# Epitaxial thickness limited by random nucleation

An amorphous silicon layer on a crystalline seed crystallises in two competing ways. The planar front from the seed carries the seed's orientation into the layer, while grains that nucleate ahead of it carry random orientations. With a steady nucleation rate $I$ per unit volume and a common growth speed $v$, the epitaxial fraction at distance $x$ from the seed is

$$f(x)=\exp\!\left(-\frac{\pi I x^4}{3v}\right),$$

and the total equivalent epitaxial thickness is

$$L=\int_0^\infty f(x)\,dx=\Gamma\!\left(\tfrac54\right)\left(\frac{3v}{\pi I}\right)^{1/4}.$$

Here $L$ is the epitaxial volume per unit seed area after crystallisation is complete. The two derivations below reach these formulas by different methods: the first counts the nuclei that could have spoiled one fixed point, and the second follows the loss of epitaxial area along the moving front.

## Model and conventions

The seed fills $x<0$ and the amorphous layer fills $x>0$, without a lateral edge or an upper surface. Time $t$ starts at zero, when the layer contains no grains. The premises are:

1. The temperature is constant, and $v$ and $I$ are uniform in space and constant in time.
2. Nuclei appear in amorphous material as a Poisson process. The expected number in a volume $dV$ during $dt$ is $I\,dV\,dt$, and the numbers in separate regions of space and time are independent. A nucleus starts with zero radius.
3. Every crystal surface advances into amorphous material at the same speed $v$ in all directions. Growth stops where two crystals meet, and the boundary formed there stays in place.
4. Material counts as epitaxial if it was crystallised by growth from the seed.

It helps to define nucleation *trials* throughout the half-space $x>0$, at the rate $I$, whether or not the material there is still amorphous. A trial in amorphous material makes a nucleus, and a trial in crystalline material does nothing. This reproduces premise 2, and it makes the statistics of the trials independent of the progress of crystallisation.

## Who owns a point

Both derivations need a rule that decides which crystal takes a given point $\mathbf r$ at distance $x$ from the seed. Give each competitor a free arrival time, computed as if nothing stood in its way:

$$T_0(\mathbf r)=\frac{x}{v}\quad\text{(seed)},\qquad T_i(\mathbf r)=t_i+\frac{|\mathbf r-\mathbf r_i|}{v}\quad\text{(trial } i\text{)}.$$

**Rule.** The point belongs to the competitor with the smallest free arrival time.

*Proof.* Trials that could beat the seed satisfy $t_i<x/v$ and $|\mathbf r-\mathbf r_i|<x$. They lie in a bounded region of space and time, so their number is finite with probability one and a smallest arrival time exists. A tie at a given point has probability zero. Let $k$ be the winner, and let $\mathbf q$ be any point on its straight path to $\mathbf r$, including the starting point. For the seed, this path is the normal to the seed plane.

Suppose that another competitor $j$ reached $\mathbf q$ no later than $k$ would. A real growth path is at least as long as the straight one, so $T_j(\mathbf q)\le T_k(\mathbf q)$. The triangle inequality then gives

$$T_j(\mathbf r)\le T_j(\mathbf q)+\frac{|\mathbf r-\mathbf q|}{v}\le T_k(\mathbf q)+\frac{|\mathbf r-\mathbf q|}{v}=T_k(\mathbf r).$$

This contradicts the choice of $k$ as the unique winner. Hence the winner starts in amorphous material, its path stays open, and it reaches $\mathbf r$ at $T_k(\mathbf r)$. No rival can arrive before its own free arrival time, which is later. ∎

Two consequences follow.

- A point is epitaxial if and only if no trial has $T_i(\mathbf r)<x/v$.
- Suppose that a trial beats the seed at one point of a column normal to the seed. By the same inequality, it also beats the seed at every deeper point of that column. Each column is therefore epitaxial from the seed up to some height $H$ and nowhere beyond it.

The fraction $f(x)$ is thus the probability that $H>x$, and $L$ is the mean of $H$.

## First derivation: the past of a fixed point

Fix a point at distance $x$ from the seed. The planar front would reach it at time $x/v$. A trial at time $t$ gets there first if

$$|\mathbf r-\mathbf r_i|<x-vt .$$

The dangerous trials at time $t$ therefore lie in a ball of radius $x-vt$ centred on the point.

**Is any part of the ball missing?** The part of the ball nearest the seed is at distance $x-(x-vt)=vt$ from the seed. That is the position of the planar front at time $t$. The ball touches the front from the amorphous side and does not cross it, so its full volume counts.

**Expected number of dangerous trials.** Adding the balls over all times before the front arrives gives

$$\mu(x)=I\int_0^{x/v}\frac{4\pi}{3}(x-vt)^3\,dt .$$

Substitute $w=x-vt$, so that $dt=-dw/v$. The limits $t=0$ and $t=x/v$ become $w=x$ and $w=0$:

$$\mu(x)=\frac{4\pi I}{3v}\int_0^x w^3\,dw=\frac{\pi I x^4}{3v}.$$

**Probability that none occurred.** Divide the dangerous region of space and time into $M$ parts, each with expected count $\mu/M$. For large $M$, a part is empty with probability $1-\mu/M$, up to terms that vanish faster than $1/M$. The parts are independent, so the probability that all are empty is

$$f(x)=\lim_{M\to\infty}\left(1-\frac{\mu}{M}\right)^M=e^{-\mu(x)}=\exp\!\left(-\frac{\pi I x^4}{3v}\right).$$

**Total thickness.** Write $a=\pi I/(3v)$ and substitute $s=ax^4$. Then $x=(s/a)^{1/4}$ and $dx=\tfrac14a^{-1/4}s^{-3/4}ds$, so

$$L=\int_0^\infty e^{-ax^4}dx=\frac{a^{-1/4}}{4}\int_0^\infty s^{-3/4}e^{-s}\,ds=\frac{\Gamma(1/4)}{4}\,a^{-1/4}.$$

Since $\Gamma(5/4)=\tfrac14\Gamma(1/4)$, this is

$$L=\Gamma\!\left(\tfrac54\right)\left(\frac{3v}{\pi I}\right)^{1/4}.$$

## Second derivation: area lost along the moving front

Now travel with the planar front and record how its epitaxial area shrinks. The unknown $f(x)$ is found from a differential equation, without counting the trials in the past of a point.

**Shape of one collision.** Consider a trial at time $t'$, at height $h>0$ ahead of the front. Its distance from the seed is $x'=vt'+h$. Let $u=x-vt'$ be the advance of the front since that moment, and let $\rho$ be the lateral distance from the trial. The front and the grain meet where their arrival times agree:

$$\sqrt{\rho^2+(x-x')^2}=x-vt'=u .$$

Because $x-x'=u-h$, squaring gives

$$\rho^2=u^2-(u-h)^2=h(2u-h).$$

The contact surface is a paraboloid. It begins at $u=h/2$, halfway between the front and the nucleus, and widens from there. At the level $x$, the grain has taken from the front a disc of area

$$A=\pi h(2u-h),\qquad u>\frac h2 .$$

The disc starts with zero area. For a given trial, $t'$ and $h$ are fixed, so the disc grows with the advance of the front as

$$\frac{dA}{dx}=2\pi h .$$

A trial behind the front has $x'\le vt'$. Its arrival time at any point at level $x$ is at least $t'+(x-x')/v\ge x/v$, so it takes nothing from the front.

**How much of the new rim was still epitaxial?** When the front advances by $dx$, each disc gains a ring of area $2\pi h\,dx$. Some of that ring may already belong to other grains. A ring element is lost by the epitaxial front at this step if no other trial has reached it before the front.

For a Poisson process, the Slivnyak–Mecke theorem states that fixing one event leaves the remaining events with their original statistics. The probability that none of the others has taken the element is therefore $f(x)$, by the definition of $f$. Overlap between two new rings is of order $dx^2$ and drops out of the derivative.

**Balance equation.** Per unit area of the front, the expected number of trials with birth time in $dt'$ and height in $dh$ is $I\,dt'\,dh$. At level $x$, those that have made contact satisfy $0<h<2u$. Adding their rings gives

$$\frac{df}{dx}=-f(x)\,I\int_0^{x/v}dt'\int_0^{2u}2\pi h\,dh,\qquad u=x-vt'.$$

The inner integral is $4\pi u^2$. With $dt'=-du/v$, the outer one becomes

$$\frac{df}{dx}=-f(x)\,\frac{4\pi I}{v}\int_0^x u^2\,du=-\frac{4\pi I x^3}{3v}\,f(x).$$

At the seed the whole front is epitaxial, so $f(0)=1$. Separating variables and integrating from zero to $x$ gives

$$\ln f(x)=-\frac{4\pi I}{3v}\,\frac{x^4}{4}=-\frac{\pi I x^4}{3v},$$

which is the epitaxial fraction found before.

**Total thickness as a mean column height.** A column ends between $x$ and $x+dx$ with probability $-f'(x)\,dx$. With $a=\pi I/(3v)$, its mean height is

$$L=\int_0^\infty x\,[-f'(x)]\,dx=\int_0^\infty x\,4ax^3e^{-ax^4}\,dx .$$

The substitution $s=ax^4$ turns $4ax^3dx$ into $ds$ and $x$ into $(s/a)^{1/4}$. Hence

$$L=a^{-1/4}\int_0^\infty s^{1/4}e^{-s}\,ds=\Gamma\!\left(\tfrac54\right)\left(\frac{3v}{\pi I}\right)^{1/4}.$$

## What each route assumes

Both routes use the four premises and the ownership rule. They use them in different places.

| Premise | First derivation | Second derivation |
|---|---|---|
| Poisson nucleation | Gives the probability of an empty region | Gives the exposed share of each ring |
| Equal, isotropic speeds | Make the dangerous region a full ball touching the front | Make the contact surface a paraboloid |
| Steady, uniform $I$ | Takes $I$ outside the sum over balls | Takes $I$ outside the sum over rings |
| No grains at $t=0$ | Starts the count at $t=0$ | Starts the collisions at $t'=0$ |
| Unbounded layer | Leaves every ball uncut | Admits every height $0<h<2u$ |

The first derivation needs no contact surface. It asks whether a region of space and time is empty, and independence of separate parts supplies the exponential.

The second derivation does not insert the exponential law for an empty region. It needs the undisturbed statistics of the other trials, a differentiable $f$ and the starting value $f(0)=1$. The exponential then comes from the differential equation.

Correlated nucleation, for instance in clusters, removes the basis of both arguments: separate parts are no longer independent, and one grain changes the chance of finding another nearby.

## Numbers for a model layer at 750 °C

Take a model of intrinsic amorphous silicon at 750 °C, with an assumed growth speed $v$ of 200 nm/s and an assumed nucleation rate $I$ of 10¹² cm⁻³ s⁻¹. The results below belong to this model.

It is convenient to define the length

$$\lambda=\left(\frac{3v}{\pi I}\right)^{1/4},\qquad f(x)=e^{-(x/\lambda)^4},\qquad L=\Gamma\!\left(\tfrac54\right)\lambda .$$

The units agree: $v/I$ has the unit of length to the fourth power. For the model, $\lambda$ is 661 nm and $L$ is 599 nm. An undisturbed front covers the distance $L$ in 3.00 s.

| Distance from seed (nm) | Epitaxial fraction |
|---:|---:|
| 200 | 0.992 |
| 400 | 0.875 |
| 600 | 0.507 |
| 800 | 0.117 |

To find the depth at which a required fraction $f$ remains, invert the formula:

$$x_f=\lambda\,(-\ln f)^{1/4}.$$

For a required fraction of 0.99, the depth is 209 nm. This is a local requirement at one depth, whereas $L$ adds the epitaxial material over all depths.

The fourth root sets the sensitivity. At fixed $v$, raising $I$ by a factor of 16 halves $L$. At fixed $I$, raising $v$ by a factor of 16 doubles it.

The plot below shows the epitaxial fraction against distance from the seed for the model nucleation rate of 10¹² cm⁻³ s⁻¹ and for rates 16 times lower and higher, with $v$ held at 200 nm/s. Each curve stays close to one near the seed and then falls steeply. Each 16-fold increase in the rate compresses the profile to half its depth without changing its shape.

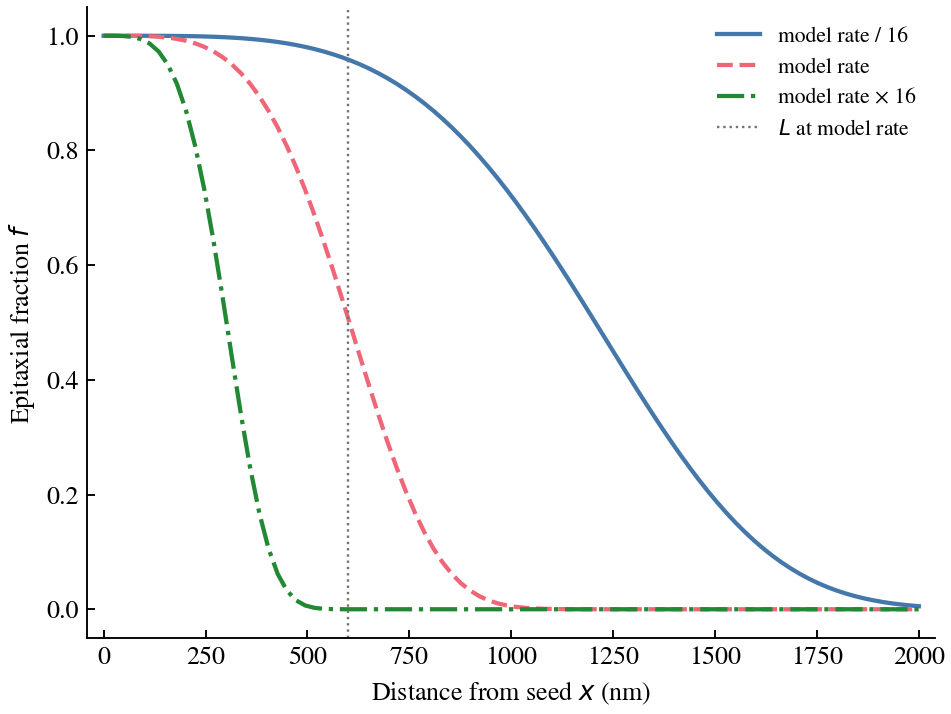

## Choosing the temperature

Suppose that growth and nucleation follow Arrhenius laws with activation energies $E_v$ and $E_I$. For two isothermal anneals at absolute temperatures $T_1$ and $T_2$, the result for $L$ gives

$$\frac{L(T_2)}{L(T_1)}=\exp\!\left[\frac{E_I-E_v}{4k_B}\left(\frac1{T_2}-\frac1{T_1}\right)\right].$$

If $E_I>E_v$, the lower temperature gives the greater epitaxial thickness. The model uses an assumed $E_v$ of 2.7 eV and an assumed $E_I$ of 5.0 eV. Going from 750 °C to 650 °C then changes $L$ from 599 nm to 1210 nm. The time $L/v$ rises from 3.00 s to 168 s. The gain in epitaxial thickness is paid for with a longer anneal.

## If nucleation starts late

Let nucleation be absent until a time $\tau$ and steady afterwards. The first derivation still applies, with the sum over balls starting at $t=\tau$. For $x>v\tau$,

$$\mu(x)=I\int_\tau^{x/v}\frac{4\pi}{3}(x-vt)^3dt=\frac{\pi I(x-v\tau)^4}{3v}.$$

For $x\le v\tau$ there are no dangerous trials, so $f=1$. Integrating over both ranges gives

$$L_\tau=v\tau+\Gamma\!\left(\tfrac54\right)\left(\frac{3v}{\pi I}\right)^{1/4}.$$

The delay adds the distance that the front covers before nucleation begins. With an assumed delay of 2 s, the model thickness becomes 999 nm.

## If the layer has a free surface

Now let the amorphous film end at a free surface at $x=D$, with no additional nucleation there and with nucleation again steady from $t=0$. The straight paths in the ownership rule stay inside the film, so the rule still holds. What changes is the volume of the balls.

For $x\le D/2$, even the largest ball, of radius $x$, fits below the surface. The original $f(x)$ holds there. For $x>D/2$, the surface cuts a cap from each ball whose radius $w$ exceeds $g=D-x$. The cap volume is

$$V_{\rm cap}=\int_g^w\pi(w^2-s^2)\,ds=\frac{\pi}{3}(w-g)^2(2w+g).$$

The expected count to be removed is

$$\frac{I}{v}\int_g^x V_{\rm cap}\,dw=\frac{\pi I}{3v}\,\frac D2\,(2x-D)^3 .$$

To obtain this, set $q=w-g$ and $m=x-g=2x-D$. The integral of $q^2(2q+3g)$ from zero to $m$ is $m^3(m/2+g)$, and $m/2+g=D/2$. Thus, for $D/2\le x\le D$,

$$f_D(x)=\exp\!\left\{-\frac{\pi I}{3v}\left[x^4-\frac D2(2x-D)^3\right]\right\}.$$

At the surface itself, half of every ball is missing, and the formula reduces to

$$f_D(D)=\exp\!\left(-\frac{\pi I D^4}{6v}\right).$$

For a model film with $D$ equal to 500 nm, the epitaxial fraction at the surface is 0.849. At the same distance in an unbounded layer it is 0.721. The epitaxial thickness contained in the film, found by integrating $f_D$ from the seed to the surface, is 479 nm. Integrating the unbounded-layer fraction over the same range gives 470 nm. The film value is larger because no competing grains can arrive from above its surface.